\section*{The terms of $p^3$: scales, limits and crossovers}

The three terms of $p^3$ have the Coulomb energies
\begin{equation}\label{terms}
E({}^4S)=3F_0-15F_2,\qquad E({}^2D)=3F_0-6F_2,\qquad E({}^2P)=3F_0,
\end{equation}
and therefore the interval ratio
\begin{equation}\label{ratio}
R=\frac{E({}^2P)-E({}^2D)}{E({}^2D)-E({}^4S)}=\frac{6F_2}{9F_2}=\frac23 .
\end{equation}
The comments below derive these equations and then lift their premises one at a time.

\paragraph{1. On the premises.}
The nucleus is a fixed point charge $Ze$, and the electrons are nonrelativistic. Three premises lead to \eqref{terms}: (a) one radial function serves all three terms; (b) the states lie within one configuration, here $1s^22s^22p^3$; (c) no force depends on spin. The one-electron energies and the interaction with the closed shells then add a common constant, which is dropped. For orbitals $u_a(r)Y_{lm}/r$, with real normalised $u_a$ and Condon--Shortley phases, the Slater integrals are
\begin{equation}\label{slater}
F^k(a,b)=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty
\frac{r_<^k}{r_>^{k+1}}\,u_a^2(r_1)\,u_b^2(r_2)\,dr_1\,dr_2 ,
\end{equation}
where $r_<$ and $r_>$ are the smaller and the larger radius. The exchange integral $G^k(a,b)$ has $u_au_b$ in place of each squared function. We write $F_0=F^0(2p,2p)$ and $F_2=F^2(2p,2p)/25$.

\paragraph{2. On the coefficients.}
The multipole expansion of $1/r_{12}$ gives the angular factors
\begin{equation}
c^k(lm,l'm')=\sqrt{\frac{4\pi}{2k+1}}\int Y_{lm}^*Y_{k,m-m'}Y_{l'm'}\,d\Omega .
\end{equation}
Within a $p$ shell, parity and the triangle rule leave $k=0$ and $2$. The factor $5c^2$ is $-1$ for $m=m'=\pm1$ and $2$ for $m=m'=0$; its square is $3$ for $|m-m'|=1$ and $6$ for $|m-m'|=2$. The direct integrals are thus $F_0+F_2$ for two orbitals with $|m|=1$, $F_0-2F_2$ for one with $|m|=1$ and one with $m=0$, and $F_0+4F_2$ for two with $m=0$. The exchange integrals are $3F_2$ and $6F_2$. The energy of a determinant is the sum of the direct integrals of all pairs, less the exchange integrals of the pairs with parallel spins. With the spin projection marked as a superscript on $m$,
\begin{equation}\label{dets}
\begin{array}{lccl}
\mbox{determinant} & M_L & M_S & \mbox{energy}\\
Q=|1^+,0^+,-1^+| & 0 & 3/2 & 3F_0-15F_2\\
A=|1^+,1^-,-1^+| & 1 & 1/2 & 3F_0-3F_2\\
B=|1^+,0^+,0^-| & 1 & 1/2 & 3F_0-3F_2\\
C=|1^+,1^-,0^-| & 2 & -1/2 & 3F_0-6F_2
\end{array}
\end{equation}
The determinant $Q$ belongs to ${}^4S$ and $C$ to ${}^2D$. The pair $A,B$ spans one state of ${}^2D$ and one of a further term, ${}^2P$; the $4+10+6$ states of these terms exhaust the $20$ determinants. Invariance of the trace gives $E({}^2D)+E({}^2P)=6F_0-6F_2$, which completes \eqref{terms}. The raising operator $L_+$ annihilates $A+B$, so the ${}^2P$ state is $(A+B)/\sqrt2$ and the ${}^2D$ state is $(A-B)/\sqrt2$.

\paragraph{3. On why the ratio contains no parameter.}
The constants $\hbar$, $m_e$ and $e^2/4\pi\varepsilon_0$ form one length, the Bohr radius $a_0$, one energy, the hartree $E_h$, and no pure number. For seven nonrelativistic electrons, dimensional analysis therefore allows $R$ to depend on $Z$; the speed of light adds the fine-structure constant $\alpha$. The premises remove both. Since $F_0$ enters each term three times, once per pair, a single energy $F_2$ sets both intervals and cancels from their ratio. Any spin-independent pair potential that depends on $r_{12}$ alone has the same angular factors, and gives $R=2/3$ if its $F_2$ is nonzero. The ratio therefore tests neither the radial function nor the Coulomb law.

\paragraph{4. On the size of the intervals.}
The dilation $u(r)\to\lambda^{1/2}u(\lambda r)$ multiplies each Slater integral by $\lambda$, so the intervals vary inversely with the size of the shell. Because $r_<\le r_>$, we have $0<25F_2\le F_0$, and the spread $15F_2$ is at most one fifth of the repulsion $3F_0$. For definite values take hydrogenic orbitals with a common effective charge $z$. Normalised in $\rho=zr/a_0$, they are
\begin{equation}\label{orbitals}
u_{1s}=2\rho e^{-\rho},\qquad
u_{2s}=\frac{\rho(2-\rho)}{\sqrt8}e^{-\rho/2},\qquad
u_{2p}=\frac{\rho^2}{\sqrt{24}}e^{-\rho/2}.
\end{equation}
Putting $r_<=tr_>$ in \eqref{slater} and integrating over $r_>$ gives
\begin{equation}
F^k(2p,2p)=zE_h\,\frac{2\cdot8!}{24^2}\int_0^1\frac{t^{4+k}\,dt}{(1+t)^9},
\end{equation}
so that
\begin{equation}\label{hyd}
F_0=f_0zE_h,\quad f_0=\frac{93}{512},\qquad F_2=f_2zE_h,\quad f_2=\frac{9}{2560}.
\end{equation}
For nitrogen, $Z=$ 7, we assume $z=$ 4; every number quoted for it belongs to this model atom. Then $F_2=$ 0.383 eV. The ${}^2D$ term lies 3.44 eV above ${}^4S$, and ${}^2P$ lies another 2.30 eV higher.

\paragraph{5. On one radial function for three terms.}
Lift premise (a) by letting each term choose its own charge $z'$, and for this comment replace the nucleus and closed shells by a point charge $Z_ce$. Each $2p$ electron has kinetic energy $z'^2E_h/8$ and $\langle1/r\rangle=z'/4a_0$, so
\begin{equation}
E/E_h=\tfrac38z'^2-\tfrac34Z_cz'+(3f_0-nf_2)z',
\end{equation}
with $n=15,6,0$ for ${}^4S,{}^2D,{}^2P$. The minimum lies at $z'=Z_c-4f_0+4nf_2/3$ and has $E=-3z'^2E_h/8$. If $z>0$ is the optimum for ${}^2P$, those for ${}^2D$ and ${}^4S$ are $z+8f_2$ and $z+20f_2$. Differences of squares give
\begin{equation}\label{relax}
R=\frac23\,\frac{z+4f_2}{z+14f_2}\simeq
\begin{cases}
\dfrac23-\dfrac{20f_2}{3z}, & z\gg14f_2,\\[2ex]
\dfrac4{21}+\dfrac{5z}{147f_2}, & z\ll14f_2 .
\end{cases}
\end{equation}
Relaxation of the scale lowers the ratio, by an amount that vanishes as $1/z$. The crossover, $z=14f_2=$ 0.0492, is small because $f_2$ is small. The model atom lies on the large-$z$ side, with $R=$ 0.661.

\paragraph{6. On the single configuration.}
Restore (a) and lift (b) by allowing all arrangements of five electrons in the $n=2$ shell outside $1s^2$. The configuration $2s2p^4$ has the opposite parity and cannot mix with $2s^22p^3$. The configuration $2p^5$ has the same parity and the single term ${}^2P$. It therefore shifts ${}^2P$ and leaves ${}^4S$ and ${}^2D$ in place.

The Coulomb integral that turns the pair $2s^+2s^-$ into the $p$ orbitals $m^+,(-m)^-$ is $(-1)^mG^1/3$, where $G^1=G^1(2s,2p)$. The determinant $|1^+,1^-,0^+,0^-,-1^+|$ is reached from $A$ with $m=0$, and from $B$ with $m=-1$ followed by an odd permutation. Both matrix elements are thus $+G^1/3$. They cancel for $(A-B)/\sqrt2$ and add for $(A+B)/\sqrt2$, giving the coupling
\begin{equation}\label{coupling}
V=\frac{\sqrt2}{3}\,G^1 .
\end{equation}
Let $\Delta\ge0$ be the height of the unmixed $2p^5$ term above the unmixed ${}^2P$ term of $2s^22p^3$. The two-state secular equation for the downward shift $\delta$ is $\delta(\delta+\Delta)=V^2$, whence
\begin{equation}\label{mix}
\delta=\sqrt{(\Delta/2)^2+V^2}-\frac{\Delta}{2},\qquad R=\frac23-\frac{\delta}{9F_2}.
\end{equation}
The amplitudes of the two configurations stand in the ratio $-\delta/V$, so the weight of $2p^5$ in the lower state is $w=\delta/(\Delta+2\delta)$.

\paragraph{7. On wide and narrow gaps.}
Expanding the square root gives
\begin{equation}\label{gaps}
\delta\simeq
\begin{cases}
V^2/\Delta-V^4/\Delta^3, & \Delta/2\gg V,\\
V-\Delta/2+\tfrac18\Delta^2/V, & \Delta/2\ll V .
\end{cases}
\end{equation}
The branch points at $\Delta/2=\pm iV$ bound the convergence of both series, so the crossover is $\Delta/2=V$. For a wide gap, $R$ approaches $2/3$ from below as $V^2/(9F_2\Delta)$. Here two conditions must be kept apart: a small admixture requires $V^2\ll\Delta^2$, whereas a small change of $R$ requires $V^2\ll6F_2\Delta$. When $\Delta$ exceeds $6F_2$, the second is the stricter. For a closing gap, $w\to1/2$ and $R\to2/3-V/(9F_2)$. If $V>6F_2$, the doublets exchange order on the way, at $\delta=6F_2$, that is, at the gap $\Delta_0=V^2/(6F_2)-6F_2$.

\paragraph{8. On large nuclear charge.}
In lengths of $a_0/Z$ the nonrelativistic Hamiltonian is $Z^2E_h(H_0+W/Z)$, where the hydrogenic part $H_0$ and the repulsion $W$ contain no $Z$. The $2s$ and $2p$ orbitals are degenerate in $H_0$. The gap is therefore of order $ZE_h$, like $V$ and $F_2$, and raising $Z$ does not suppress the mixing.

To find the gap, sum over pairs as in comment 2. The repulsion within $2p^5$ is $10F_0-20F_2$. A closed $s$ shell contributes $2F^0-G^1/3$ to a $p$ electron and $2F^0-G^0$ to an electron of another $s$ shell, with the integrals of the two shells concerned. For the orbitals \eqref{orbitals}, $2s$ and $2p$ have equal kinetic energies and equal $\langle1/r\rangle$, so the one-electron energies cancel for any $z$. What remains is
\begin{equation}\label{gap}
\begin{split}
\Delta={}&7F_0-20F_2-F^0(2s,2s)-6F^0(2s,2p)+G^1(2s,2p)\\
&+4F^0(1s,2p)-\tfrac23G^1(1s,2p)-4F^0(1s,2s)+2G^0(1s,2s).
\end{split}
\end{equation}
Integration of \eqref{slater} and its exchange counterpart gives, in units of $zE_h$:
\begin{center}
\begin{tabular}{lll}
pair & direct & exchange\\
\hline
$2s,2s$ & $F^0=$ 0.1504 & \\
$2s,2p$ & $F^0=$ 0.1621 & $G^1=$ 0.08789\\
$1s,2s$ & $F^0=$ 0.2099 & $G^0=$ 0.02195\\
$1s,2p$ & $F^0=$ 0.2428 & $G^1=$ 0.05121
\end{tabular}
\end{center}
Hence $\Delta/F_2=$ 87.5 and $V/F_2=$ 11.8, whatever $z$ is. The gap is on the wide side, $(\Delta/2)/V=$ 3.71, and above the inversion point, $\Delta_0/F_2=$ 17.1. The first term of \eqref{gaps} gives $R=$ 0.4902, two terms give 0.4934, and the full expression \eqref{mix} gives $R_\infty=$ 0.4933.

With $z=Z$ this calculation is first-order degenerate perturbation theory in $W/Z$, for it includes every state of the lowest level of $H_0$ that symmetry allows to mix. Second-order energies are independent of $Z$ and change $R$ at order $1/Z$. The nonrelativistic limit of the seven-electron sequence at large $Z$ is therefore $R_\infty$, and not $2/3$. The model atom has the same ratio, because $z$ cancels: its gap is 33.5 eV, its ${}^2P$ term falls by 0.597 eV, and its upper interval becomes 1.70 eV.

\paragraph{9. On the absence of spin forces.}
Restore (a) and (b), and lift (c) by adding the one-electron operator $\zeta\sum_i\mathbf l_i\cdot\mathbf s_i$, with $\zeta>0$ and angular momenta in units of $\hbar$. It conserves $J$ and $M_J$, and \eqref{dets} lists all determinants with $M_J=3/2$. From $\mathbf l\cdot\mathbf s=l_zs_z+(l_+s_-+l_-s_+)/2$, the diagonal elements for $Q,A,B,C$ are $0,-\zeta/2,\zeta/2,0$, and the elements $QA$, $QB$, $AC$, $BC$ each equal $\zeta/\sqrt2$.

The ${}^2P$ state thus couples to $Q$ with $\zeta$, to $C$ with $\zeta$, and to $(A-B)/\sqrt2$ with $-\zeta/2$; the other elements in the term basis vanish. One combination of the two ${}^2D$ states takes the whole coupling, $\sqrt5\,\zeta/2$, and has $J=3/2$. With $x=\zeta/F_2$ and $\epsilon=(E-3F_0)/F_2$, the $J=3/2$ matrix and its secular equation are
\begin{equation}\label{cubic}
\begin{pmatrix}-15&0&x\\0&-6&\sqrt5\,x/2\\x&\sqrt5\,x/2&0\end{pmatrix},
\qquad
\epsilon(\epsilon+6)(\epsilon+15)=\tfrac94x^2(\epsilon+11).
\end{equation}
For $x>0$, the difference of the two sides at $\epsilon=-15,-11,-6,0$ has signs that place the roots at $\epsilon_S<-15$, $-11<\epsilon_D<-6$ and $\epsilon_P>0$. The roots never cross, so their labels hold for every $x$.

The levels $J=5/2$ and $J=1/2$ occur once each. Since $p_{1/2}^2p_{3/2}$ and $p_{3/2}^3$ each have the single value $J=3/2$, both levels belong to $p_{1/2}p_{3/2}^2$, whose spin--orbit energy is $-\zeta+2(\zeta/2)=0$. They stay at $\epsilon=-6$ and $\epsilon=0$.

\paragraph{10. On weak and strong spin--orbit coupling.}
For small $x$, evaluate the right side of the cubic at each unperturbed root and divide by the slope of the left side. Up to terms of order $x^4$,
\begin{equation}\label{weak}
\epsilon_S=-15-\frac{x^2}{15},\qquad
\epsilon_D=-6-\frac{5x^2}{24},\qquad
\epsilon_P=\frac{11x^2}{40}.
\end{equation}
No term splits in first order. For large $x$, divide the cubic by $\epsilon+11$ to obtain $(\epsilon+5)^2=9x^2/4+45-220/(\epsilon+11)$. The outer roots follow by taking the square root, and the middle root by balancing the last term against $9x^2/4$:
\begin{equation}\label{strong}
\epsilon_{P,S}=\pm\left(\frac{3x}{2}+\frac{15}{x}\right)-5+O(x^{-2}),\qquad
\epsilon_D=-11+\frac{880}{9x^2}+O(x^{-4}).
\end{equation}
The leading energies, $3\zeta/2$, $0$ and $-3\zeta/2$, are those of the three $jj$ configurations.

\paragraph{11. On the ratio for split terms.}
Define each term energy as the mean of its levels with weights $2J+1$, so that $\bar\epsilon_D=(2\epsilon_D-18)/5$ and $\bar\epsilon_P=2\epsilon_P/3$. The trace of the matrix, $\epsilon_S+\epsilon_D+\epsilon_P=-21$, reduces $3\bar\epsilon_P-5\bar\epsilon_D+2\epsilon_S$ to $-4(\epsilon_D+6)$. Therefore
\begin{equation}\label{so}
R-\frac23=\frac{-4(\epsilon_D+6)}{3(\bar\epsilon_D-\epsilon_S)}\simeq
\begin{cases}
5x^2/162, & x\to0,\\
40/(9x), & x\to\infty .
\end{cases}
\end{equation}
The bounds on the roots make this difference positive for every $x>0$: the spin--orbit operator raises the ratio. The ratio also returns to $2/3$ in the $jj$ limit, so a value near $2/3$ does not by itself establish $LS$ coupling. We define the crossover by the meeting of the two asymptotes, $x_c^3=144$, or $x_c=$ 5.24. A numerical search of the full expression puts the maximum, $R=$ 1.07, at $x=$ 7.60.

Equation \eqref{so} carries the ratio from $LS$ to $jj$ coupling, and the figure shows its rise $R-2/3$ against $x$ on logarithmic axes, with premises (a) and (b) kept. The two asymptotes are straight lines that cross at $x_c=$ 5.24, at the height 0.85. The full expression passes below this crossing, peaks at 0.40 somewhat beyond $x_c$, and falls toward zero in both limits.

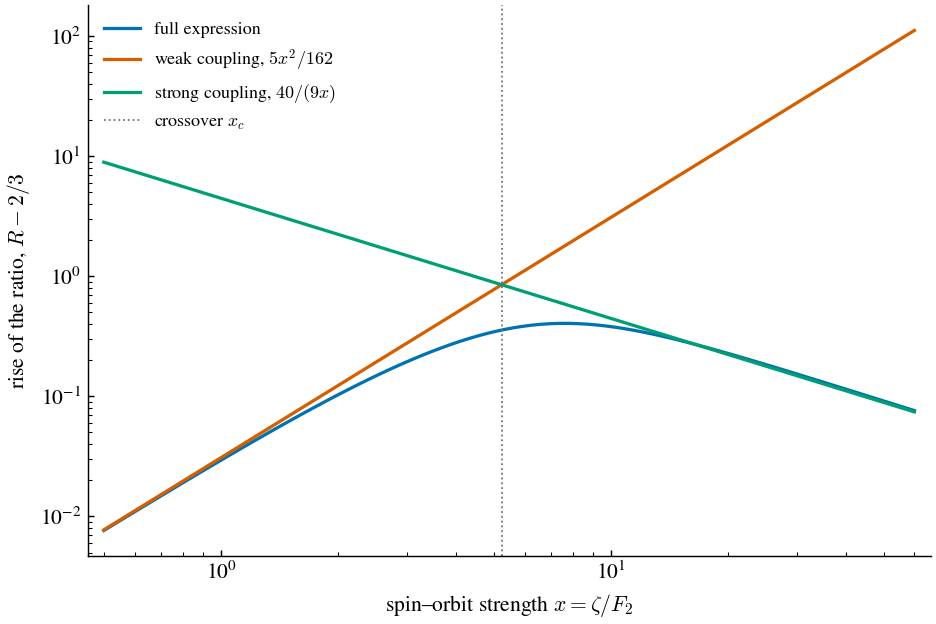

\paragraph{12. On where the crossovers lie in charge.}
For the potential energy $-ze^2/4\pi\varepsilon_0r$, the $2p$ orbital has $\langle r^{-3}\rangle=z^3/24a_0^3$, and
\begin{equation}\label{zeta}
\zeta=\tfrac12\alpha^2zE_ha_0^3\langle r^{-3}\rangle=\frac{\alpha^2z^4}{48}E_h,
\qquad x=\frac{160}{27}\,\alpha^2z^3 .
\end{equation}
The model atom has $\zeta=$ 7.73 meV and $x=$ 0.0202, which raises $R$ by 18.9 parts per million of its value. Since $x$ grows as $z^3$, the crossover charge scales as $\alpha^{-2/3}$; the value $x_c$ is reached at $z=$ 25.5. Earlier, at $x=$ 2.77 or $z=$ 20.6, the rise given by the full expression \eqref{so} equals the fall $2/3-R_\infty$, each being computed with the other switched off. The limits $Z\to\infty$ and $\alpha\to0$ must therefore be taken in order: $R_\infty$ describes the window $1\ll Z\ll\alpha^{-2/3}$, where both $1/Z$ and $x$ are small.

\paragraph{13. On the scale of the fine structure.}
By \eqref{weak}, the ${}^2D$ and ${}^2P$ splittings are $5\zeta^2/(24F_2)$ and $11\zeta^2/(40F_2)$. They scale as $\alpha^4z^7E_h$, and in the model atom they are 0.0325 meV and 0.0429 meV. The operator of comment 9 contains no magnetic coupling between electrons. The dimensional scale of that coupling, for two Bohr magnetons at the distance $\langle r\rangle=5a_0/z$, is
\begin{equation}
E_{\rm dd}=\frac{\mu_0\mu_B^2}{4\pi\langle r\rangle^3}=\frac{\alpha^2z^3}{500}E_h ,
\end{equation}
or 0.185 meV in the model atom. The ratio of the ${}^2D$ splitting to this scale grows as $\alpha^2z^4$ and passes unity at $z=$ 6.18. Below that charge, which includes the model atom, the splitting derived from $\zeta$ is smaller than the scale of an omitted interaction, and cannot be read as the fine structure of the atom.

\paragraph{14. On reading a ratio below $2/3$.}
Take an assumed reading $R=$ 0.50 for $2p^3$, and ask what each mechanism would need to produce it alone. Spin--orbit coupling cannot, because \eqref{so} has the wrong sign. Relaxation of the scale would need, by \eqref{relax}, $z=$ 0.0914 instead of 4. Mixing with $2p^5$ needs, by \eqref{mix},
\begin{equation}
\delta=(6-9R)F_2,\qquad \Delta=\frac{V^2}{\delta}-\delta .
\end{equation}
With the hydrogenic $V/F_2$ these give $\delta/F_2=$ 1.50 and $\Delta/F_2=$ 91.1, against 87.5 from \eqref{gap}. The weight of $2p^5$ is then 1.59 percent, yet the ratio falls by 25 percent. The two differ because the shift is $\delta=w(\Delta+2\delta)$: the small weight multiplies the large gap, and the product is measured against $6F_2$. Within this two-configuration model, the lower interval divided by $9$ still equals $F_2$, whereas the upper interval divided by $6$ equals $F_2$ times $3R/2$.